\section*{Question}

\textbf{Why does my Dirac energy for H$_2^+$ stay too low as $c\to\infty$, and can I recover the basis from the results?}

I use atomic units ($\hbar=m=e=4\pi\varepsilon_0=1$) and fixed point protons $A$ and $B$ at a distance $R=2$ bohr, so that $V=-1/r_A-1/r_B$. Energies exclude the rest energy and the proton repulsion. With
\begin{equation}
u_a=e^{-ar_A^2}+e^{-ar_B^2},
\end{equation}
the large component is expanded in the two spinors $u_a\!\uparrow$, $u_a\!\downarrow$, and the small component in $\boldsymbol\sigma\cdot\mathbf p\,u_b\!\uparrow$, $\boldsymbol\sigma\cdot\mathbf p\,u_b\!\downarrow$. I know this form of the basis, but not the exponents $a$ and $b$. The values below were made for this exercise and rounded to seven decimals. The first two belong to a Schr\"odinger calculation with the single function $u_a$.

\begin{center}
\begin{tabular}{lr}
quantity & value (hartree)\\
\hline
kinetic energy $T$ & $0.5007918$\\
nonrelativistic energy $E_N$ & $-1.0289978$\\
Dirac energy $E_c$ at $c=137.036$ & $-1.2900457$\\
Dirac energy $E_\infty$ for $c\to\infty$ & $-1.2900435$
\end{tabular}
\end{center}

I expected $E_\infty=E_N$, but there is a gap of $0.261$ hartree. Where does it come from? What are $a$ and $b$, and how well do these data fix them? Is my energy below the true level, and would a matched basis prevent that?

\section*{Answer}

The gap is kinetic energy that your small-component space cannot represent. Its size determines $b$ up to a choice between a root below $a$ and a root above $a$, and the difference $E_c-E_\infty$ makes that choice.

\subsection*{The kinetic-energy deficit}

Take any finite, linearly independent sets of Gaussian two-spinors, $\chi_\mu$ for the large component and $\omega_\nu$ for the small one. Write $S$ and $V$ for overlap and potential matrices, and put $\Pi^{LS}_{\mu\nu}=\langle\chi_\mu|\boldsymbol\sigma\cdot\mathbf p|\omega_\nu\rangle$, $\Pi^{SL}=(\Pi^{LS})^\dagger$. The matrix Dirac equation for the coefficient vectors $X$ and $Y$ is
\begin{equation}\label{dirac}
\begin{pmatrix}V^{LL}&c\,\Pi^{LS}\\ c\,\Pi^{SL}&V^{SS}-2c^2S^{SS}\end{pmatrix}
\begin{pmatrix}X\\Y\end{pmatrix}
=E\begin{pmatrix}S^{LL}X\\S^{SS}Y\end{pmatrix}.
\end{equation}
For $V\le0$ and $E>-2c^2$ the matrix $(2c^2+E)S^{SS}-V^{SS}$ is positive definite, so the second row can be solved for $Y$. The first row becomes
\begin{equation}\label{elim}
\left[V^{LL}+\frac12\,\Pi^{LS}\left(S^{SS}+\frac{ES^{SS}-V^{SS}}{2c^2}\right)^{-1}\Pi^{SL}\right]X=ES^{LL}X .
\end{equation}
For the electronic levels, those that stay finite as $c\to\infty$, the limit is a Schr\"odinger equation with the kinetic matrix
\begin{equation}
\tilde T_{\mu\nu}=\tfrac12\left[\Pi^{LS}(S^{SS})^{-1}\Pi^{SL}\right]_{\mu\nu}
=\tfrac12\langle\chi_\mu|\boldsymbol\sigma\cdot\mathbf p\,P\,\boldsymbol\sigma\cdot\mathbf p|\chi_\nu\rangle ,
\end{equation}
where $P=\sum_{\mu\nu}|\omega_\mu\rangle[(S^{SS})^{-1}]_{\mu\nu}\langle\omega_\nu|$ is the orthogonal projector on the small space. Since $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$, the ordinary kinetic matrix $T_{\mu\nu}$ is the same expression without $P$. For $\chi=\sum_\mu X_\mu\chi_\mu$ it follows that
\begin{equation}\label{deficit}
\sum_{\mu\nu}X_\mu^*\,(T_{\mu\nu}-\tilde T_{\mu\nu})\,X_\nu
=\tfrac12\left\|(1-P)\,\boldsymbol\sigma\cdot\mathbf p\,\chi\right\|^2\ge0 .
\end{equation}

This deficit contains no $c$. By the Courant--Fischer theorem, each limiting level lies at or below the corresponding Schr\"odinger level in the same large basis. The two kinetic matrices are equal if and only if the small space contains every $\boldsymbol\sigma\cdot\mathbf p\,\chi_\mu$. Restricted kinetic balance meets this condition by taking these functions themselves as the small basis.

\subsection*{Reduction for your basis}

Because $u_b$ is real, the spin--orbit term of $V^{SS}$, which contains $\nabla u_b\times\nabla u_b$, vanishes. All blocks are then multiples of the unit matrix in spin, and \eqref{dirac} splits into two identical $2\times2$ problems. Define
\begin{equation}
K_{ab}=\int\nabla u_a\cdot\nabla u_b\,d^3r,\qquad
\eta=\frac{K_{ab}^2}{K_{aa}K_{bb}},
\end{equation}
and let $V_L$ and $V_S$ be the averages of $V$ with the weights $u_a^2$ and $|\nabla u_b|^2$. With normalised basis functions the diagonal elements are $V_L$ and $V_S-2c^2$, and the off-diagonal element is $c\sqrt{2\eta T}$. The electronic level $E_c$ is the upper root of
\begin{equation}\label{secular}
(E_c-V_L)(2c^2+E_c-V_S)=2c^2\eta T .
\end{equation}
Dividing by $2c^2$ and taking the limit gives
\begin{equation}\label{gap}
E_\infty=V_L+\eta T,\qquad E_N-E_\infty=(1-\eta)T ,
\end{equation}
since $E_N=V_L+T$. Thus $\eta$ is the fraction of the kinetic energy that survives. By the Cauchy--Schwarz inequality $\eta\le1$, with equality when $\nabla u_b$ is proportional to $\nabla u_a$, that is, at $b=a$.

The Gaussian product theorem supplies the integrals. With $\mu=ab/(a+b)$, $s_a=e^{-aR^2/2}$ and $G(z)=3+(3-2z)e^{-z}$,
\begin{equation}
\int u_a^2\,d^3r=2\left(\frac{\pi}{2a}\right)^{3/2}(1+s_a),\qquad
K_{ab}=4\mu\left(\frac{\pi}{a+b}\right)^{3/2}G(\mu R^2),
\end{equation}
so that
\begin{equation}\label{Teta}
T=\frac{a\,G(aR^2/2)}{2(1+s_a)},\qquad
\eta=\left(\frac{2\sqrt{ab}}{a+b}\right)^{5}\frac{G(\mu R^2)^2}{G(aR^2/2)\,G(bR^2/2)} .
\end{equation}

The density $u_a^2$ consists of Gaussians at the two protons and at the midpoint $M$. A unit charge distributed as $e^{-2ar^2}$ has, at distance $d$, the potential $U_a(d)=\operatorname{erf}(\sqrt{2a}\,d)/d$, with $U_a(0)=2\sqrt{2a/\pi}$. Hence
\begin{equation}\label{VL}
V_L=-\frac{U_a(0)+U_a(R)+2s_aU_a(R/2)}{1+s_a}.
\end{equation}
In $|\nabla u_b|^2$ the three Gaussians carry the extra factors $r_A^2$, $r_B^2$ and $r_M^2-R^2/4$. A factor $r^2$ is generated by differentiating with respect to the exponent, which leads to $W_b(d)=3U_b(d)-U_b(0)e^{-2bd^2}$ and
\begin{equation}\label{VS}
V_S=-\frac{W_b(0)+W_b(R)+2s_b\left[W_b(R/2)-bR^2U_b(R/2)\right]}{G(bR^2/2)} .
\end{equation}

\subsection*{Recovering the exponents}

\textbf{The large exponent.} With $x=aR^2/2$, equation \eqref{Teta} reads $R^2T=3x-2x^2/(1+e^x)$. The derivative of the right side exceeds $3-4xe^{-x}\ge3-4/e>0$, so $T$ determines $a$ uniquely:
\begin{equation}
a=0.4000000\ \text{bohr}^{-2}.
\end{equation}
As a check on the form of the basis, \eqref{VL} now predicts $V_L=-1.5297896$ hartree, and the data give $E_N-T=-1.5297896$ hartree.

\textbf{The surviving fraction.} From \eqref{gap},
\begin{equation}\label{etadata}
\eta=1-\frac{E_N-E_\infty}{T}=0.478734.
\end{equation}
The function $G$ lies between positive bounds, so $\eta$ in \eqref{Teta} tends to zero both for $b\to0$ and for $b\to\infty$. It equals 1 at $b=a$, and therefore takes the value \eqref{etadata} on each side of $a$. Solving numerically, and evaluating \eqref{VS} and \eqref{secular} at the two roots, gives

\begin{center}
\begin{tabular}{lccc}
root & $b$ (bohr$^{-2}$) & $V_S$ (hartree) & $E_c$ (hartree)\\
\hline
diffuse & $0.117761$ & $-0.695$ & $-1.2900397$\\
tight & $1.200000$ & $-1.639$ & $-1.2900457$
\end{tabular}
\end{center}

\textbf{The choice of root.} Both rows reproduce $T$, $E_N$ and $E_\infty$, but the diffuse root puts $E_c$ above $E_\infty$ and the tight root puts it below. Substituting $\eta T=E_\infty-V_L$ in \eqref{secular} expresses $V_S$ through the data alone:
\begin{equation}\label{VSdata}
V_S=E_c-\frac{2c^2(E_\infty-E_c)}{y},\qquad y=E_c-E_N+T .
\end{equation}
Your values give $V_S=-1.63$ hartree, to be compared with the table once its uncertainty is known.

\subsection*{How the rounding errors carry through}

Each datum is in error by at most $\epsilon=5 \times 10^{-8}$ hartree, while $R$ and $c$ are taken as free of error. All bounds in this section are worst cases to first order in the data errors. Primes and the subscripts on $\eta$ denote derivatives with respect to the exponents.

The first step gives $\delta a=\delta T/T'$. With $T'=1.14$ hartree bohr$^2$, this means $|\delta a|\le4.4 \times 10^{-8}$ bohr$^{-2}$. The two values of $V_L$ above differ by $(1+V_L'/T')\,\delta T-\delta E_N$, in magnitude at most $(1+|1+V_L'/T'|)\epsilon=5.4 \times 10^{-8}$ hartree, and they agree within that bound.

Differentiating \eqref{etadata} gives
\begin{equation}
T\,\delta\eta=\delta E_\infty-\delta E_N+(1-\eta)\,\delta T .
\end{equation}
The model requires $\delta\eta=\eta_a\,\delta a+\eta_b\,\delta b$, so the error in $T$ enters twice, directly and through $a$:
\begin{equation}\label{db}
\delta b=\frac{\delta E_\infty-\delta E_N+\left(1-\eta-T\eta_a/T'\right)\delta T}{T\eta_b}.
\end{equation}
At the tight root $\eta_a=1.37$ bohr$^2$ and $\eta_b=-0.551$ bohr$^2$. Adding the magnitudes of the three terms gives $|\delta b|\le3.8 \times 10^{-7}$ bohr$^{-2}$.

For \eqref{VSdata}, put $\kappa=2c^2/y$ and $\rho=(E_c-V_S)/y$. Then
\begin{equation}
\delta V_S=(1+\kappa+\rho)\,\delta E_c-\kappa\,\delta E_\infty+\rho\,(\delta T-\delta E_N).
\end{equation}
Here $\kappa=1.57 \times 10^{5}$ and $\rho=1.4$ are both positive, so
\begin{equation}
|\delta V_S|\le(1+2\kappa+3\rho)\,\epsilon=0.016\ \text{hartree}.
\end{equation}
The tight root lies within this bound, whereas the diffuse root misses by $60$ times the bound and is excluded. Used alone, $V_S$ would fix $b$ to $|\delta V_S/V_S'|=0.029$ bohr$^{-2}$. The factor $2c^2$ in $\kappa$ is the reason for taking the choice of root from $E_c$ and the digits from the deficit:
\begin{equation}
b=1.200000\ \text{bohr}^{-2}.
\end{equation}
The data were generated from the assumed model exponents $a=0.4$ and $b=1.2$ bohr$^{-2}$, and both are recovered within their bounds.

At balance $\eta_b=0$, and the linear formula \eqref{db} is replaced by a square-root law. With $t=\ln(b/a)$, expansion about the maximum of $\eta$ gives
\begin{equation}\label{quadratic}
E_N-E_\infty=CTt^2+O(t^3),\qquad
C=-\tfrac12a^2\,\eta_{bb}\big|_{b=a}=0.535.
\end{equation}
The gap is known to $2\epsilon$, so a gap of zero in the data would establish balance to within $|t|\approx\sqrt{2\epsilon/(CT)}=6.1 \times 10^{-4}$.

\subsection*{Is the energy below the true level?}

Let $E_0$ be the ground-state energy of the Schr\"odinger operator $H=p^2/2+V$. Then
\begin{equation}
E_\infty-E_0=(E_N-E_0)-(1-\eta)T .
\end{equation}
The first term, the error of the large basis, is nonnegative by the variational principle. An unbalanced basis thus falls below $E_0$ if and only if its deficit exceeds that error.

A lower bound on $E_0$ settles your case. For $R=2$, use $\xi=(r_A+r_B)/2\ge1$ and $\zeta=(r_A-r_B)/2\in[-1,1]$. On axially symmetric functions,
\begin{equation}
H=-\frac{\partial_\xi(\xi^2-1)\partial_\xi+\partial_\zeta(1-\zeta^2)\partial_\zeta+4\xi}{2(\xi^2-\zeta^2)} .
\end{equation}
The positive function $\psi=\exp(-4\xi/3+\zeta^2/3)$ satisfies
\begin{equation}
\frac{H\psi}{\psi}=-\frac{11}{9}+\frac{3(\xi-1)^2+2(1-\zeta^2)^2}{9(\xi^2-\zeta^2)}\ge-\frac{11}{9}.
\end{equation}
The ground state $\psi_0$ is positive too, so $E_0=\langle\psi_0|H\psi\rangle/\langle\psi_0|\psi\rangle\ge-11/9$. Your $E_\infty$ is therefore below the true nonrelativistic level by at least $0.068$ hartree, a violation of order $c^0$.

The limiting energy reaches $E_N$ only at its peak, $b=a$, and falls away on both sides, as the plot of $E_\infty=V_L+\eta T$ against $b$ shows for fixed $a=0.40$ bohr$^{-2}$ and $R=2$ bohr. The curve passes through your value twice, at the diffuse root $b=0.118$ bohr$^{-2}$ and at the tight root $b=1.20$ bohr$^{-2}$. Wherever it runs below the bound $-11/9$ hartree, as it does at both roots, the energy is certain to lie below the true nonrelativistic level.

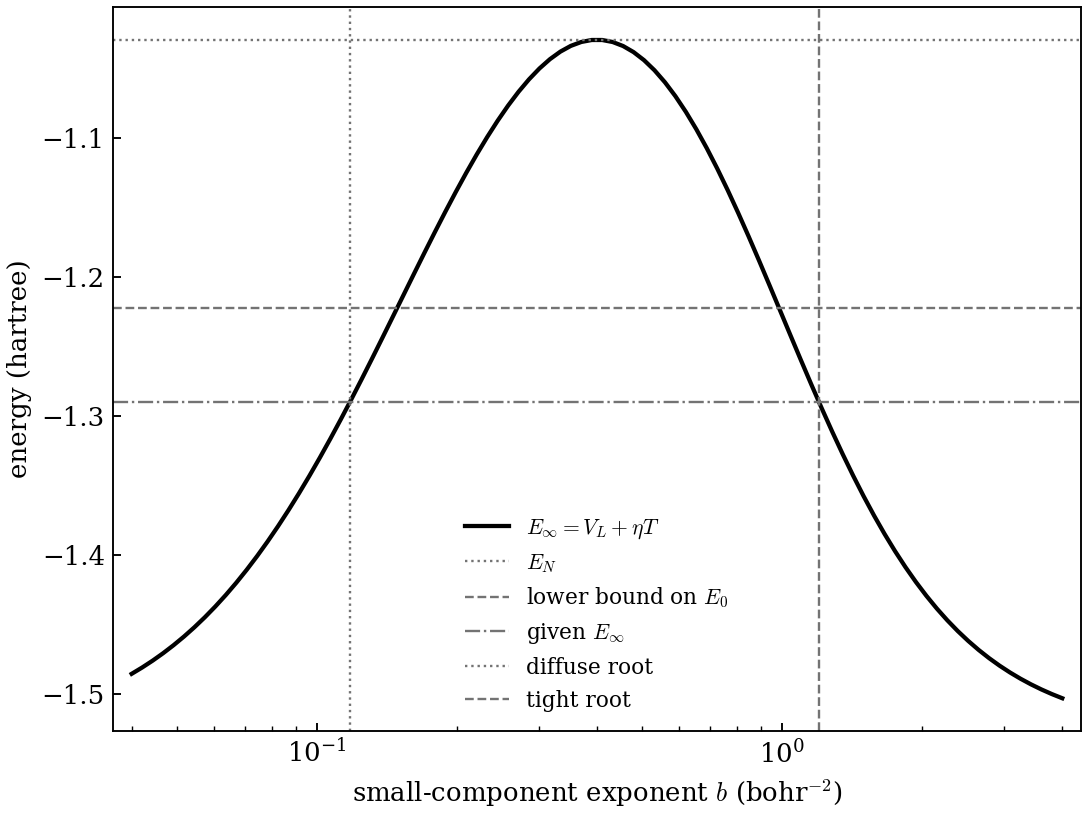

\subsection*{What balance guarantees}

Return to a general basis, now balanced. Let $\chi$ be the normalised large component of an electronic solution with energy $E$, and put $\Phi=\boldsymbol\sigma\cdot\mathbf p\,\chi$, $T_\chi=\|\Phi\|^2/2$ and $D=2c^2+E-V$. A bar denotes an average with the weight $\Phi^\dagger\Phi$. Since $\Phi$ lies in the small space, \eqref{elim} and the Cauchy--Schwarz inequality give
\begin{equation}\label{lower}
E=\langle\chi|V|\chi\rangle+c^2\langle\Phi|(PDP)^{-1}|\Phi\rangle
\ge\langle\chi|V|\chi\rangle+\frac{2c^2T_\chi}{\bar D},
\end{equation}
with the inverse taken in that space.

A complete small space would instead assign to $\chi$ the energy $\lambda$ that solves $\lambda=F(\lambda)$, where
\begin{equation}
F(\lambda)=\langle\chi|V|\chi\rangle+c^2\langle\Phi|(2c^2+\lambda-V)^{-1}|\Phi\rangle .
\end{equation}
The min--max principle for the Dirac operator, for which a total nuclear charge below $c/2$ is sufficient, states that the lowest true electronic level obeys $E_D\le\lambda$. To compare $\lambda$ with $E$, average the identity
\begin{equation}
\frac1D=\frac1{\bar D}-\frac{D-\bar D}{\bar D^2}+\frac{(D-\bar D)^2}{D\bar D^2}.
\end{equation}
The middle term drops out, and both $D$ and $\bar D$ are at least $2c^2+E$. With the variance $v=\overline{V^2}-\bar V^2$, inequality \eqref{lower} then gives $F(E)-E\le2c^2T_\chi v/(2c^2+E)^3$. Because $F$ decreases, either $\lambda\le E$ or $\lambda-E\le F(E)-E$. In both cases
\begin{equation}
E_D-E\le\frac{2c^2T_\chi v}{(2c^2+E)^3}=\frac{T_\chi v}{4c^4}\left[1+O(c^{-2})\right].
\end{equation}
The product $T_\chi v$ is bounded in a fixed Gaussian basis, since $1/r^2$ is integrable in three dimensions. After balancing, any violation of the upper bound is thus at most of order $c^{-4}$.

For your basis the repair is to set $b=a$. Equation \eqref{secular} then gives $E_c-E_N=-1.17 \times 10^{-6}$ hartree at $c=137.036$, and this difference vanishes as $c\to\infty$. By \eqref{quadratic}, a mismatch of about $0.21$ percent between the exponents already produces a deficit as large as this whole relativistic shift.